APPENDIX. CORRELATED SOURCES IN THE P3M FORCE ERROR

1. Conventions and the standard result

N point charges qᵢ sit in a periodic cubic box of volume V. The mesh has spacing h and an odd number of points per edge. Electrostatic formulas are in Gaussian form; a factor e²/4πε₀ restores SI units when the charges are counted in units of e.

The mesh part of the force comes from φ(k) = 4π exp(−k²/4α²)/k², where α is the Ewald splitting parameter and the term at zero wavevector is left out. Let k run over the first zone of the mesh, let m be a vector of integers, and let kₘ = k + 2πm/h be the aliases of k. Charge assignment of order P has the transform

U(k) = ∏ₐ [sin(kₐh/2)/(kₐh/2)]^P, a = x, y, z.

Subscripts abbreviate arguments: Uₘ = U(kₘ), φₘ = φ(kₘ). The same assignment function spreads the charges and interpolates the field, and the gradient is taken on the mesh by the factor ik.

Minimising the position-averaged squared error of the pair force gives the influence function of Hockney and Eastwood,

G_opt(k) = Σₘ (k·kₘ) Uₘ² φₘ / (k² [Σₘ Uₘ²]²),

and the minimum

Q_opt = (1/V) Σₖ { Σₘ kₘ² φₘ² − k² G_opt² [Σₘ Uₘ²]² }.

At k = 0 the second term in the braces is zero. With Q₂ = Σᵢ qᵢ², the rms force error follows as

ΔF = Q₂ √(Q_opt/(N V)).

The step from Q_opt to ΔF assumes that different source charges contribute uncorrelated errors. This appendix drops that assumption.

2. Where the assumption enters

Let ρ(k) = Σⱼ qⱼ exp(−ik·rⱼ) be the transform of the source charges. Sampling the assigned charge on the mesh adds up all aliases, so the mesh sees Σₘ Uₘ ρ(kₘ). Interpolation back to a point r turns each mesh wave k into the waves kₙ with weights Uₙ. Subtracting the reference field leaves the field error

δE(r) = (1/V) Σₖ Σₙ exp(ikₙ·r) Σₘ Aₙₘ ρ(kₘ),

Aₙₘ = −i [ k G Uₙ Uₘ − kₙ φₙ δₙₘ ].

The target r is taken as uniformly distributed and independent of the sources. Averaging |δE|² over r removes the products of different waves kₙ. For sources that are statistically homogeneous,

⟨ρ(k) ρ*(k′)⟩ = Q₂ S(k) δ(k,k′),

S(k) = 1 + (1/Q₂) Σ_{j≠l} qⱼ q_l ⟨exp(−ik·(rⱼ − r_l))⟩.

The standard result sets the double sum to zero, which means S = 1 at every nonzero wavevector. In a system built from neutral groups this fails at long wavelength, where the charges of a group cancel.

3. The error functional with correlations

Keeping S and writing Sₘ = S(kₘ), the mean-square force error is Q₂² Q_S/(N V), with

Q_S = (1/V) Σₖ { Σₘ kₘ² φₘ² Sₘ − 2G Σₘ (k·kₘ) Uₘ² φₘ Sₘ + k² G² [Σₙ Uₙ²][Σₘ Uₘ² Sₘ] }.

The last term shows what the correlations do. The factor Σₙ Uₙ² belongs to interpolation at the target and carries no S. The factor Σₘ Uₘ² Sₘ belongs to the sources and does. For S = 1 and G = G_opt the expression returns Q_opt.

Each term of the sum is quadratic in G. Its minimum lies at

G_S(k) = Σₘ (k·kₘ) Uₘ² φₘ Sₘ / (k² [Σₙ Uₙ²][Σₘ Uₘ² Sₘ]),

which reduces to G_opt when S is constant.

4. The first correction

Two premises give a compact form. First, φₘ is dropped for m ≠ 0. Second, the alias weights uₘ = Uₘ²/U₀² are kept to first order. Define

ε = Σ_{m≠0} uₘ, σ = Σ_{m≠0} uₘ Sₘ.

The influence function becomes G_opt = φ/[U₀²(1 + ε)²]. Inserting it in Q_S turns the term in braces into

k²φ² { S(k) − 2S(k)/(1 + ε)² + [S(k) + σ]/(1 + ε)³ }.

The zeroth order cancels. In first order the three parts give 4εS(k) − 3εS(k) + σ, hence

Q_S = (1/V) Σₖ k²φ² Σ_{m≠0} uₘ [S(k) + S(kₘ)].

For independent charges the bracket is 2. The first correction is therefore

Q_S − Q_opt = (1/V) Σₖ k²φ² Σ_{m≠0} uₘ { [S(k) − 1] + [S(kₘ) − 1] }.

The two parts have separate origins. The part with S(k) comes from a source wave k that interpolation scatters into kₘ. The part with S(kₘ) comes from a source wave kₘ that the mesh mistakes for k. For independent charges they are equal.

Replacing G_opt by G_S does not change this order. The excess of a term over its minimum is k² [Σₙ Uₙ²][Σₘ Uₘ² Sₘ](G_opt − G_S)². To first order G_opt − G_S = (φ/U₀²)[σ/S(k) − ε], so at fixed S(k) > 0 the excess is k²φ² S(k)[σ/S(k) − ε]², which is of second order in the alias weights.

5. A model gate oxide

The test system is a model of a disordered gate oxide of composition MO₂. It consists of rigid linear units O–M–O with an assumed bond length d = 2.0 Å and an assumed number density n = 0.03 Å⁻³. The assumed charges are q = +2.4e on M and −q/2 on each O. The units are placed and oriented independently and uniformly, so all correlations are those within a unit.

The force followed here is the one that an ion receives from the other units. Their positions are independent of the target, as Section 2 requires. The ion's own unit adds a separate term to the mean square: its cross term with the other units vanishes, because the field error of a unit averages to zero over uniform positions of that unit. The own-unit term belongs to the correlation between target and source and is left out of both errors compared below.

A unit whose axis makes an angle with k of cosine ν has the charge amplitude q[1 − cos(kdν)], up to a phase. Averaging its square over ν and dividing by the sum of squared charges, 3q²/2, gives

S(k) = 1 − (4/3) sin(kd)/(kd) + (1/3) sin(2kd)/(2kd).

At small k this is (kd)⁴/30. The unit has neither net charge nor dipole, so the second-order term in kd is absent.

6. Reduction to two integrals

Take a large box, so that (1/V)Σₖ becomes ∫d³k/(2π)³, and restrict k to the sphere k < π/h inside the first zone. Keep the six nearest aliases, which contribute equally because S is isotropic. For the alias in the +x direction, with kₓ = kμ,

uₘ = [kμ/(kμ + 2π/h)]^{2P}.

Put t = k/α and β = αh/2π. The angular and radial factors combine to 4α for each alias, and

Q_opt = 48 α β^{2P} J,

J = ∫dt ∫dμ w(t,μ), w = exp(−t²/2) [tμ/(1 + βtμ)]^{2P},

with t from 0 to π/(αh) and μ from −1 to 1. Let ⟨…⟩ denote the average with weight w. The ratio of the mean-square errors is

R = Q_S/Q_opt = ½ [⟨S(k)⟩ + ⟨S(kₘ)⟩],

where kₘ² = k² + (2π/h)² + (4π/h)kμ. The rms force error changes by the factor √R.

7. Size of the correction

The mesh has h = 1.0 Å and assignment order P = 5. The integrals give:

α (Å⁻¹) | ⟨S(k)⟩ | ⟨S(kₘ)⟩ | R | √R
0.2 | 0.105 | 1.08 | 0.591 | 0.769
0.3 | 0.405 | 1.10 | 0.754 | 0.868
0.4 | 0.830 | 1.05 | 0.942 | 0.971

In all three rows the correlations lower the error, and the reduction is larger for smaller α. The weight w then selects smaller k, where the charges of a unit cancel more completely. For α → 0 at fixed h, S(k) tends to zero and kₘ to 2π/h, so R → ½ S(2π/h). Here d/h = 2, which makes S(2π/h) = 1, and the limiting factor for the rms error is 1/√2. Half of the mean-square error survives in this limit: the half that comes from aliasing of the source density.

The plot below shows S(k) for the model oxide with d = 2.0 Å, and marks π/h and 2π/h for h = 1.0 Å. The curve falls towards zero at small k, which is where a small α places the weight of ⟨S(k)⟩. Beyond π/h, where all the aliases kₘ lie, it oscillates about the value 1 of independent charges, and it passes through that value at 2π/h.

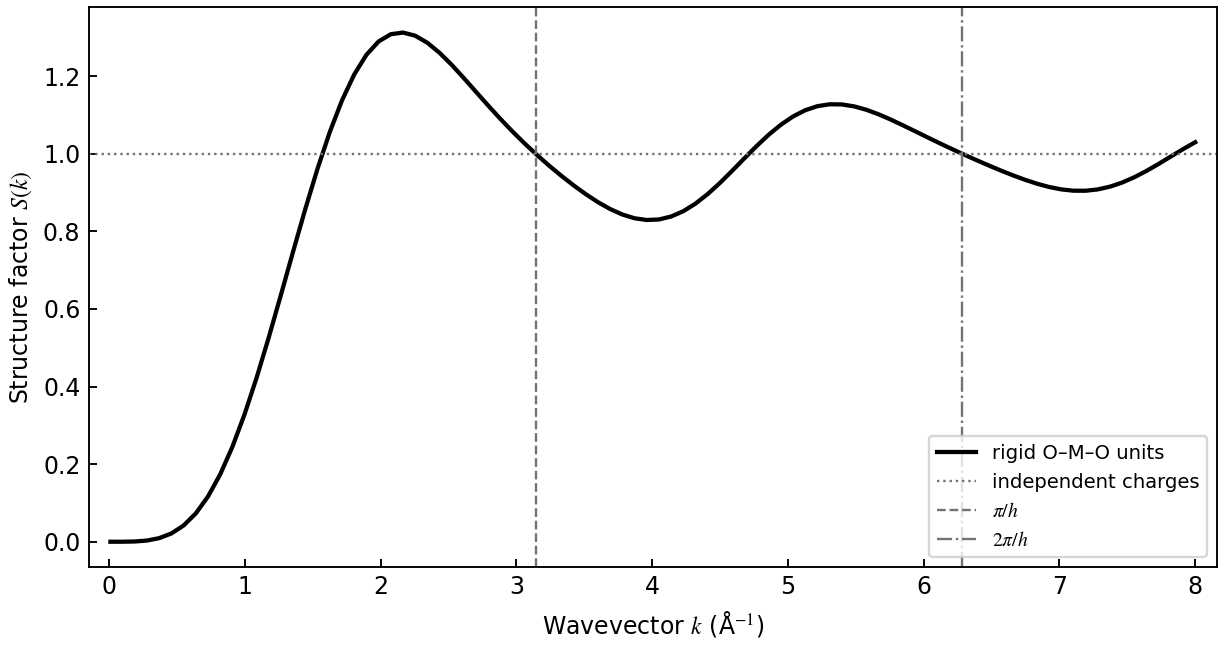

For absolute values, note that Q₂/N = q²/2 and Q₂/V = 3q²n/2. In Gaussian form this gives

ΔF = q² √(3nQ_opt/4)

for independent charges, and √R times this value for the correlated units. At α = 0.3 Å⁻¹ the two results are 0.280 meV/Å and 0.243 meV/Å. The standard estimate has to be lowered by 13.2 per cent.

Two of the premises can be checked at the same α. For every k in the sphere and every m ≠ 0, |kₘ| ≥ π/h, so the exponential in φₘ is at most exp(−π²/4α²h²) = 1.2 × 10⁻¹². The second aliases along the axes, m = ±2, would raise Q_opt by the fraction 4.8 × 10⁻⁴.

The percentages belong to the model oxide, with its assumed bond length and independent units. The first correction in Section 4 holds for any homogeneous source distribution whose S(k) is known, with a target independent of the sources, φₘ dropped for m ≠ 0, and alias weights kept to first order.